# How doping sets the depth of a metal–silicon barrier

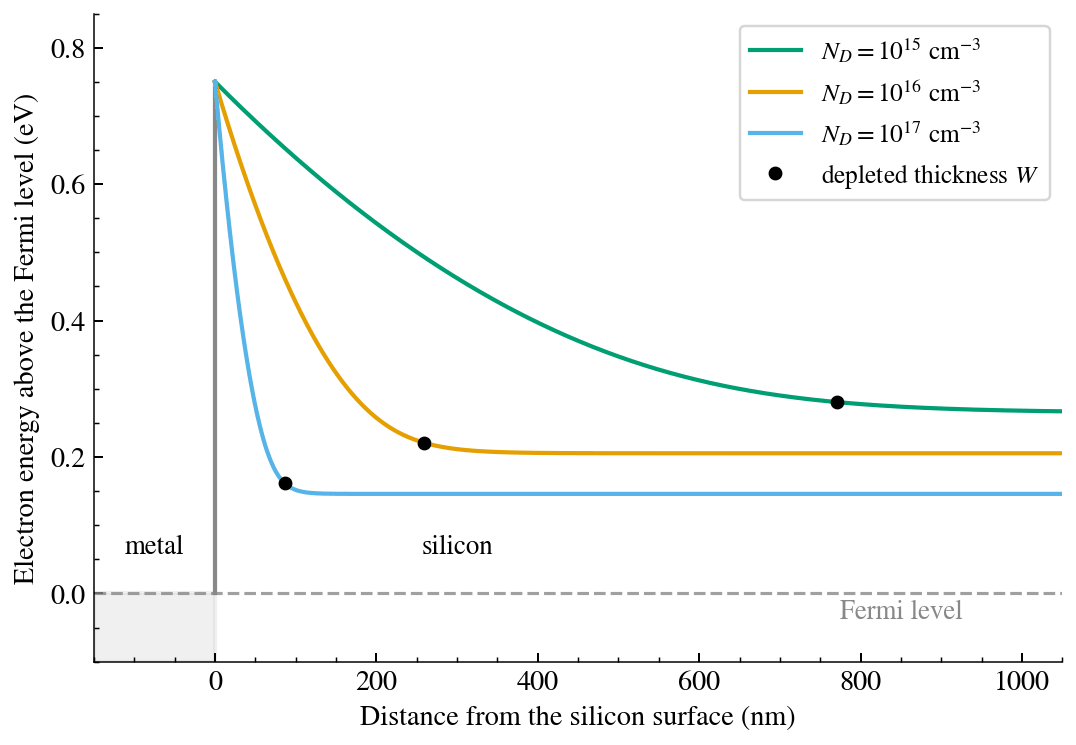

The curves show the conduction-band edge of n-type silicon touching a metal, at 300 K and with no voltage applied. The model is ideal: all donors are ionized, no charge sits in interface states, and the image force is ignored.

## Two fixed ends

At the contact, the vacuum level lies 4.80 eV above the Fermi level (the metal's work function), and the silicon band edge lies 4.05 eV below that vacuum level (its electron affinity). Neither number involves the donor density $N_D$, so all three curves start at one point.

Deep inside, neutrality requires as many conduction electrons as donors. Their density varies as $e^{-\delta/kT}$, where $\delta$ is the plateau height. Tenfold doping therefore lowers the plateau by $kT\ln 10 \approx 0.06$ eV, giving the equal steps at the right.

## The distance between them

Near the metal, electrons have left and the donors' positive charge remains. Poisson's equation makes the curvature there proportional to $N_D$. A parabola with that curvature, climbing through a bending $V$, needs a width proportional to $\sqrt{V/N_D}$. Electrons spilling into the layer's edge round off its foot and screen some donors there. The net charge is then that of a parabola climbing only $V-V_T$, with $V_T = kT/q = 0.026$ V and $q$ the elementary charge:

$$W=\sqrt{\frac{2\varepsilon\,(V-V_T)}{qN_D}},$$

where $\varepsilon$ is the permittivity of silicon. $W$ is the thickness of a fully depleted layer holding the same charge.

Divide the green dot's distance by the orange dot's. The ratio falls a little short of $\sqrt{10}\approx3.16$, because the green curve also has less height to climb.

Now take $N_D=10^{14}$ cm⁻³, which is not drawn. The green curve drops by about 0.48 eV in all; the new plateau is one step higher, leaving 0.42 eV. The width grows by

$$\sqrt{10\times\frac{0.42-0.026}{0.48-0.026}}\approx2.95.$$

Multiply the green dot's distance by this factor: the depleted layer is about 2.3 µm thick, more than twice the silicon depth shown.